## Stochastic master equation from repeated weak measurements

### Premises and conventions

The system has a finite-dimensional Hilbert space, a density operator $\rho$ and a time-independent Hamiltonian $H$. The measured observable is Hermitian and dimensionless, $A=\sum_a aP_a$, where the sum runs over the distinct eigenvalues and $P_a$ projects on the eigenspace of $a$. We write

$$\rho_{ab}=P_a\rho P_b,\qquad p_a=\operatorname{Tr}\rho_{aa},\qquad \langle A\rangle=\sum_a a\,p_a,\qquad V=\sum_a\big(a-\langle A\rangle\big)^2p_a$$

for the blocks of $\rho$, the populations, the mean and the variance. Angular brackets denote an expectation in the state conditioned on the readings obtained so far, and $\mathbb E$ denotes an average over readings. The normalised Gaussian of variance $v$ is

$$g(x;v)=(2\pi v)^{-1/2}e^{-x^2/2v}.$$

Time is divided into intervals of length $\Delta t$, and the measurement is defined by four premises.

1. In each interval the system meets a fresh meter, uncorrelated with the system and with all earlier meters. The meter has a dimensionless pointer $\hat x$, a conjugate variable $\hat q$ with $[\hat x,\hat q]=i$, and the initial wave function $\sqrt{g(x;\sigma^2)}$.
2. System and meter interact impulsively through the unitary operator $\exp(-iA\otimes\hat q)$. Between interactions the system evolves under $H$.
3. The pointer is then measured projectively. The Born rule and the projection postulate are applied to the meter.
4. The observer receives a reading $r$, equal to the pointer value $x$ plus independent Gaussian noise of zero mean and variance $\sigma^2(1-\eta)/\eta$. The number $\eta$, with $0<\eta\le1$, is the efficiency; at $\eta=1$ the reading equals the pointer value.

### A single measurement

On the eigenspace of $a$ the interaction is the translation $e^{-ia\hat q}$, which turns the meter wave function into $\phi_a(x)=\sqrt{g(x-a;\sigma^2)}$. The joint state after the interaction is therefore $\sum_{a,b}\rho_{ab}\otimes|\phi_a\rangle\langle\phi_b|$. Projecting the meter on the pointer value $x$ leaves the system in the unnormalised state $M(x)\rho M(x)$, with the Hermitian Kraus operator

$$M(x)=\sum_a\phi_a(x)P_a=(2\pi\sigma^2)^{-1/4}\exp\!\left[-\frac{(x-A)^2}{4\sigma^2}\right].\tag{1}$$

By premise 3 the trace of this state is the probability density of $x$. The density is normalised, because each $\phi_a$ is normalised and hence $\int M(x)^2dx=\sum_aP_a=1$.

The block $ab$ of $M\rho M$ is $\phi_a(x)\phi_b(x)\rho_{ab}$. With the midpoint $m_{ab}=(a+b)/2$, the identity

$$(x-a)^2+(x-b)^2=2(x-m_{ab})^2+\tfrac12(a-b)^2$$

separates it into a factor independent of $x$ and a normalised Gaussian:

$$\big[M(x)\rho M(x)\big]_{ab}=\exp\!\left[-\frac{(a-b)^2}{8\sigma^2}\right]g(x-m_{ab};\sigma^2)\,\rho_{ab}.\tag{2}$$

### Scaling of the Kraus width

If the outcome is discarded, Eq. (2) is integrated over $x$ and the Gaussian contributes unity. With $H=0$, the $t/\Delta t$ measurements made in a time $t$ then multiply the block $\rho_{ab}$ by

$$\exp\!\left[-\frac{(a-b)^2\,t}{8\sigma^2\Delta t}\right].$$

Let $\Delta t\to0$ at fixed $t>0$. If $\sigma^2\Delta t\to0$, every block with $a\ne b$ is erased, however short $t$ is. If $\sigma^2\Delta t\to\infty$, the factor tends to one and the state is unaffected. A finite, nonzero decay rate thus requires $\sigma^2\Delta t$ to approach a positive constant, and we set

$$\sigma^2=\frac{1}{8k\,\Delta t}.\tag{3}$$

This equation defines the measurement strength $k$, an inverse time. The width of the Kraus operator grows as $1/\sqrt{\Delta t}$, and the first factor in Eq. (2) becomes $e^{-k(a-b)^2\Delta t}$.

### The state conditioned on a noisy reading

The observer knows $r$ but not $x$. By Bayes' rule, the unnormalised state belonging to $r$ is the mixture of the states $M(x)\rho M(x)$, each weighted with the density of the noise $r-x$:

$$\tilde\rho(r)=\int dx\;g\!\left(r-x;\,\sigma^2\frac{1-\eta}{\eta}\right)M(x)\rho M(x).$$

The weights are positive, so $\tilde\rho(r)$ is a positive operator. In a convolution of Gaussians the variances add, here to $\sigma^2+\sigma^2(1-\eta)/\eta=\sigma^2/\eta$. Equations (2) and (3) then give

$$\tilde\rho_{ab}(r)=e^{-k(a-b)^2\Delta t}\,g\!\left(r-m_{ab};\frac{1}{8\eta k\Delta t}\right)\rho_{ab}.\tag{4}$$

The trace is the probability density of the reading,

$$w(r)=\sum_a p_a\,g\!\left(r-a;\frac{1}{8\eta k\Delta t}\right),\tag{5}$$

and the normalised state after the measurement is $\rho'=\tilde\rho(r)/w(r)$.

We define the record $y(t)$ as the running sum of the increments $\Delta y=r\,\Delta t$, with $y(0)=0$. The exponent of the Gaussian in Eq. (4) is

$$-4\eta k\Delta t\,(r-m_{ab})^2=-4\eta k r^2\Delta t+4\eta k(a+b)\Delta y-\eta k(a+b)^2\Delta t.$$

The first term on the right is the same for all blocks and cancels on normalisation, which leaves

$$\rho'_{ab}\propto\rho_{ab}\exp\!\big[-k(a-b)^2\Delta t-\eta k(a+b)^2\Delta t+4\eta k(a+b)\Delta y\big].\tag{6}$$

The constant of proportionality is fixed by $\operatorname{Tr}\rho'=1$. No expansion in $\Delta t$ has been made up to this point.

### The record and its Wiener process

According to Eq. (5), the reading has the distribution of an eigenvalue $a$, drawn with probability $p_a$, plus independent Gaussian noise of variance $1/(8\eta k\Delta t)$. Its mean is $\langle A\rangle$. We subtract this mean and rescale to define the innovation

$$\Delta W=\sqrt{8\eta k}\,\big(\Delta y-\langle A\rangle\Delta t\big).\tag{7}$$

It has the distribution of $\sqrt{\Delta t}\,Z+\sqrt{8\eta k}\,(a-\langle A\rangle)\Delta t$, where $Z$ is a standard normal variable independent of $a$. Since $Z$ has the moments $0,1,0,3$ of orders one to four, the moments of $\Delta W$, conditioned on all earlier readings, are

$$\mathbb E[\Delta W]=0,\qquad \mathbb E[\Delta W^2]=\Delta t+8\eta kV\Delta t^2,\qquad \mathbb E[\Delta W^4]=3\Delta t^2+O(\Delta t^3).\tag{8}$$

The corrections are uniform in $\rho$, because the spectrum of $A$ is bounded.

A martingale is a process whose expected future value, given its past, equals its present value. The first relation in Eq. (8) makes the running sum of the $\Delta W$ a martingale. Over a time $t$ its conditional variances add up to $t+O(\Delta t)$. Its conditional fourth moments add up to $O(\Delta t)$, which ensures the Lindeberg condition. By the functional central limit theorem for martingales, the sum converges in distribution to a standard Wiener process $W(t)$ as $\Delta t\to0$. Solving Eq. (7) for $\Delta y$ gives, in this limit,

$$\boxed{\,dy=\langle A\rangle\,dt+\frac{dW}{\sqrt{8\eta k}}\,}\tag{9}$$

### The continuum limit of the state

To express the update (6) through the innovation, insert $4\eta k\,\Delta y=4\eta k\langle A\rangle\Delta t+\sqrt{2\eta k}\,\Delta W$ and introduce $u_{ab}=a+b-2\langle A\rangle$. Completing the square in $a+b$ turns the exponent into

$$G_{ab}+4\eta k\langle A\rangle^2\Delta t+2\sqrt{2\eta k}\,\langle A\rangle\Delta W,$$

where

$$G_{ab}=-k(a-b)^2\Delta t-\eta k\,u_{ab}^2\Delta t+\sqrt{2\eta k}\,u_{ab}\Delta W.$$

The two terms that follow $G_{ab}$ do not depend on $a$ or $b$ and cancel on normalisation. Hence

$$\rho'_{ab}=\frac{e^{G_{ab}}}{\mathcal N}\,\rho_{ab},\qquad \mathcal N=\sum_a p_a\,e^{G_{aa}}.$$

By Eq. (8), $\Delta W$ is of order $\Delta t^{1/2}$, so an expansion to order $\Delta t$ must keep $\Delta W^2$:

$$e^{G_{ab}}=1+\sqrt{2\eta k}\,u_{ab}\Delta W-k(a-b)^2\Delta t+\eta k\,u_{ab}^2(\Delta W^2-\Delta t)+O(\Delta t^{3/2}).$$

On the diagonal $u_{aa}=2(a-\langle A\rangle)$, so that $\sum_ap_au_{aa}=0$ and $\sum_ap_a(u_{aa}/2)^2=V$. The term linear in $\Delta W$ therefore drops out of the normalisation:

$$\mathcal N=1+4\eta kV(\Delta W^2-\Delta t)+O(\Delta t^{3/2}).$$

Dividing the two expansions gives the change of the state in one measurement,

$$\rho'_{ab}-\rho_{ab}=\Big[-k(a-b)^2\Delta t+\sqrt{2\eta k}\,u_{ab}\Delta W+4\eta k\,\big((u_{ab}/2)^2-V\big)(\Delta W^2-\Delta t)\Big]\rho_{ab}+O(\Delta t^{3/2}).\tag{10}$$

The third term in the bracket does not survive the limit. By Eq. (8), $\Delta W^2-\Delta t$ has a conditional mean of order $\Delta t^2$ and a conditional variance $2\Delta t^2+O(\Delta t^3)$. Its coefficient is bounded and is fixed by the earlier readings, so the fluctuations contributed by different steps are uncorrelated. The sum over $t/\Delta t$ steps thus has a mean square of order $\Delta t$ and tends to zero. The remainders in Eq. (10) add up to $O(\Delta t^{1/2})$ and vanish as well.

The two surviving terms are blocks of operator expressions. Since $P_aA=aP_a$ and $AP_b=bP_b$,

$$\big[A,[A,\rho]\big]_{ab}=(a-b)^2\rho_{ab},\qquad \big(A\rho+\rho A-2\langle A\rangle\rho\big)_{ab}=u_{ab}\,\rho_{ab}.$$

The free evolution during the interval adds $-(i/\hbar)[H,\rho]\Delta t$, and its cross terms with the measurement are $O(\Delta t^{3/2})$.

By premise 1 the successive states form a Markov chain. Its drift and noise coefficients are polynomials in $\rho$, and so are Lipschitz continuous on the compact set of density operators. Together with the moments (8), this meets the conditions of the diffusion limit theorem for Markov chains. The chain therefore converges in distribution to the unique solution of the **stochastic master equation**

$$\boxed{\,d\rho=-\frac{i}{\hbar}[H,\rho]\,dt-k\big[A,[A,\rho]\big]dt+\sqrt{2\eta k}\,\big(A\rho+\rho A-2\langle A\rangle\rho\big)\,dW\,}\tag{11}$$

The coefficients in Eq. (10) are evaluated at the start of each step, so Eq. (11) is an Itô equation, with the rule $dW^2=dt$. The same $dW$ appears in Eqs. (9) and (11): the observer obtains it from the record as $\sqrt{8\eta k}\,(dy-\langle A\rangle dt)$ and uses it to update the state. Each discrete step maps density operators to density operators, and these form a closed set, so the limit keeps $\rho$ positive and of unit trace. Equations (9) and (11) hold under premises 1 to 4 with the scaling (3), for any $H$.

An Itô integral with a bounded integrand has zero mean. The state averaged over records, $\bar\rho=\mathbb E[\rho]$, consequently obeys the linear equation

$$\frac{d\bar\rho}{dt}=-\frac{i}{\hbar}[H,\bar\rho]-k\big[A,[A,\bar\rho]\big].\tag{12}$$

Its last term damps the block $ab$ at the rate $k(a-b)^2$, whatever the efficiency.

### Martingales, collapse and the Born rule

We now add the non-demolition premise $[H,A]=0$, which implies $[H,P_a]=0$ for every $a$. Multiply Eq. (11) by $P_a$ and take the trace. Both commutator terms vanish by the cyclic property of the trace, and $u_{aa}=2(a-\langle A\rangle)$ gives

$$dp_a=\sqrt{8\eta k}\,\big(a-\langle A\rangle\big)\,p_a\,dW.\tag{13}$$

There is no drift and the coefficient of $dW$ is bounded. Each population is therefore a martingale, and

$$\mathbb E[p_a(t)]=p_a(0).\tag{14}$$

Because $0\le p_a\le1$, the martingale convergence theorem shows that $p_a(t)$ has a limit $p_a(\infty)$ with probability one.

To identify the limit, we follow the variance $V=\langle A^2\rangle-\langle A\rangle^2$. Summing Eq. (13) with the weights $a$ and $a^2$ gives

$$d\langle A\rangle=\sqrt{8\eta k}\,V\,dW,\qquad d\langle A^2\rangle=\sqrt{8\eta k}\,\big(\langle A^3\rangle-\langle A\rangle\langle A^2\rangle\big)\,dW.$$

Itô's rule reads $dV=d\langle A^2\rangle-2\langle A\rangle\,d\langle A\rangle-(d\langle A\rangle)^2$. The terms in $dW$ combine into the third central moment, and the last term supplies a drift:

$$dV=-8\eta k\,V^2dt+\sqrt{8\eta k}\,\big\langle(A-\langle A\rangle)^3\big\rangle\,dW.$$

Averaging over records and using $\mathbb E[V^2]\ge(\mathbb E[V])^2$, we find

$$\frac{d\,\mathbb E[V]}{dt}=-8\eta k\,\mathbb E[V^2]\le-8\eta k\,(\mathbb E[V])^2.$$

As long as $\mathbb E[V]$ is positive, its reciprocal thus grows at a rate of at least $8\eta k$. Integration yields

$$\mathbb E[V(t)]\le\frac{V(0)}{1+8\eta k\,V(0)\,t}.\tag{15}$$

The right side tends to zero. By bounded convergence $\mathbb E[V(\infty)]=0$, and since $V\ge0$, the limit $V(\infty)$ vanishes with probability one. The variance can be written as $V=\tfrac12\sum_{a,b}(a-b)^2p_ap_b$, which is positive whenever two distinct eigenvalues are populated. One limiting population therefore equals 1 and the others equal 0: the state collapses into a single eigenspace.

A variable that takes the values 0 and 1 has a mean equal to the probability of the value 1. Bounded convergence and Eq. (14) then give

$$\boxed{\,\Pr(\text{collapse to }a)=\mathbb E[p_a(\infty)]=p_a(0)=\operatorname{Tr}\big[P_a\,\rho(0)\big]\,}\tag{16}$$

These are the Born probabilities of $A$ in the initial state, for every $k>0$ and every $\eta>0$.

The final state follows from the finite-step update. The operator $U_t=e^{-iHt/\hbar}$ commutes with every $P_a$, so the free evolution can be moved past all the measurements, and the exponents in Eq. (6) add:

$$\rho_{ab}(t)\propto U_t\,\rho_{ab}(0)\,U_t^\dagger\,\exp\!\big[-k(a-b)^2t-\eta k(a+b)^2t+4\eta k(a+b)\,y(t)\big].\tag{17}$$

Each diagonal block is thus evolved unitarily and multiplied by a number. When $p_a\to1$, the other diagonal blocks tend to zero, and positivity forces the off-diagonal blocks to zero with them. The state then approaches $U_tP_a\rho(0)P_aU_t^\dagger/p_a(0)$, which is the freely evolved state prescribed by the projection postulate. Premise 3, imposed on the meters, thus reproduces both the probabilities and the final states of a projective measurement of $A$ on the system.

The distribution of the record follows in the same way. Applying Eq. (4) repeatedly and taking the trace gives the joint density of the readings $r_j$ as $\sum_ap_a(0)\prod_jg\big(r_j-a;1/(8\eta k\Delta t)\big)$. Within each term the readings are independent Gaussians, so the means and variances of the increments $r_j\Delta t$ add. The density of $y(t)$ is

$$w_t(y)=\sum_ap_a(0)\,g\!\left(y-at;\frac{t}{8\eta k}\right).\tag{18}$$

### Illustration: charge of a silicon double dot under rf reflectometry

We model a silicon double dot by one electron in a left or a right orbital, with $A=|L\rangle\langle L|-|R\rangle\langle R|$ and eigenvalues $a=\pm1$. The tunnel coupling is set to zero, so that $H=\varepsilon A/2$, with detuning $\varepsilon$, commutes with $A$. The charge sensor and its rf circuit are modelled as a lossless reflector that responds instantly, with reflection coefficient $e^{ia\theta}$. The incident carrier is a coherent state of frequency $f$ and power $P$, and its photon flux is $\Phi=P/(2\pi\hbar f)$.

Each segment of the carrier of duration $\Delta t$ is treated as a fresh mode with annihilation operator $\hat c$. It leaves the circuit in a coherent state of amplitude $\sqrt{\Phi\Delta t}\,e^{ia\theta}$. In the quadrature $Q=(\hat c-\hat c^\dagger)/2i$, which is the one detected, this state is Gaussian with mean $a\sqrt{\Phi\Delta t}\sin\theta$ and variance $1/4$. The phase of its wave function has a part linear in $Q$, which is the same for both charge states, and a constant part proportional to $a\Delta t$, which we absorb in $\varepsilon$.

The pointer $x=Q/(\sqrt{\Phi\Delta t}\sin\theta)$ therefore realises Eq. (1) with $\sigma^2=1/(4\Phi\Delta t\sin^2\theta)$, which has the scaling (3). The amplifier is taken to add Gaussian noise of variance $n_{\rm amp}/2$ to $Q$, where $n_{\rm amp}=k_BT_N/(2\pi\hbar f)$ defines its noise temperature $T_N$. Comparison with Eq. (3) and premise 4 gives

$$k=\tfrac12\Phi\sin^2\theta,\qquad \eta=\frac{1/4}{1/4+n_{\rm amp}/2}=\frac{1}{1+2n_{\rm amp}}.$$

We assume the model parameters $f$ = 300 MHz, $P$ = 1.0 × 10⁻¹⁴ W, $\theta$ = 0.01 rad and $T_N$ = 2 K. They give a flux of 5.03 × 10¹⁰ photons per second, $k$ = 2.52 × 10⁶ s⁻¹, $n_{\rm amp}$ = 139 and $\eta$ = 0.00359. By Eq. (12), the averaged coherence between the dots decays in the time $1/(4k)$ = 99.4 ns. By Eq. (13), the populations evolve on the time scale $\tau=1/(8\eta k)$ = 13.9 µs, which is longer by the factor $1/(2\eta)$ = 139.

Write $s=t/\tau$ and $\zeta=y/\tau$, and denote the initial populations by $p_L^0$ and $p_R^0$. Equation (17) gives the conditional population, and Eq. (18) the density of $\zeta$:

$$p_L=\frac{p_L^0e^{\zeta}}{p_L^0e^{\zeta}+p_R^0e^{-\zeta}},\qquad \sum_ap_a^0\,g(\zeta-as;s)=g(\zeta;s)\,e^{-s/2}\big(p_L^0e^{\zeta}+p_R^0e^{-\zeta}\big).$$

Their product is $p_L^0\,g(\zeta-s;s)$, whose integral is $p_L^0$, in agreement with Eq. (14). Averaging $V=4p_Lp_R$ with the same density gives

$$\mathbb E[V]=4p_L^0p_R^0\,e^{-s/2}\int_{-\infty}^{\infty}\frac{g(\zeta;s)\,d\zeta}{p_L^0e^{\zeta}+p_R^0e^{-\zeta}}.$$

We call the charge localised at time $t$ if one population exceeds $1-\delta$. This happens on the left for $\zeta>\zeta_+$ and on the right for $\zeta<\zeta_-$, where

$$\zeta_\pm=\frac12\left[\ln\frac{p_R^0}{p_L^0}\pm\ln\frac{1-\delta}{\delta}\right].$$

Integrating the density of $\zeta$ over these two ranges gives the probabilities

$$\Pi_L=\frac12\sum_{a=\pm1}p_a^0\operatorname{erfc}\frac{\zeta_+-as}{\sqrt{2s}},\qquad \Pi_R=\frac12\sum_{a=\pm1}p_a^0\operatorname{erfc}\frac{as-\zeta_-}{\sqrt{2s}}.$$

For $p_L^0$ = 0.3, $p_R^0$ = 0.7 and $\delta$ = 0.01, the initial variance is $V(0)$ = 0.84, and the model gives the following values.

| $t/\tau$ | $t$ (µs) | $\Pi_L$ | $\Pi_R$ | $\mathbb E[V]$ | Bound (15) |
|---|---|---|---|---|---|
| 1 | 13.9 | 0.0129 | 0.1344 | 0.397 | 0.457 |
| 4 | 55.4 | 0.2219 | 0.5998 | 0.0619 | 0.193 |
| 9 | 125 | 0.2946 | 0.6939 | 0.00377 | 0.0981 |
| 16 | 222 | 0.2999 | 0.6999 | 8.96 × 10⁻⁵ | 0.0582 |

The mean variance lies below the bound (15) at each of these times. At $t$ = 222 µs a fraction 2.8 × 10⁻⁴ of the records leaves the charge unlocalised. The remaining records place it on the left with probability 0.2999 and on the right with probability 0.6999, approaching the Born weights 0.3 and 0.7 of Eq. (16).

The measurement time $t$, in units of $\tau$ = 13.9 µs, is varied in the figure, which shows $\Pi_L$, $\Pi_R$ and the unlocalised fraction $1-\Pi_L-\Pi_R$ for $p_L^0$ = 0.3 and $\delta$ = 0.01. The collapse is gradual: the unlocalised fraction is still 0.85 at $t=\tau$ and has fallen to 0.18 at $t=4\tau$. As it vanishes, $\Pi_L$ and $\Pi_R$ level off at the Born weights, marked by the horizontal lines.

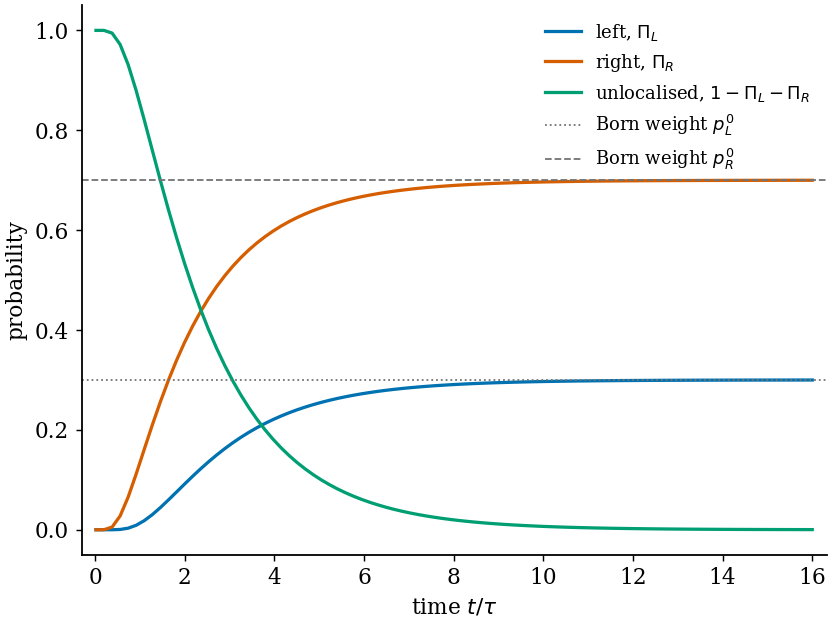

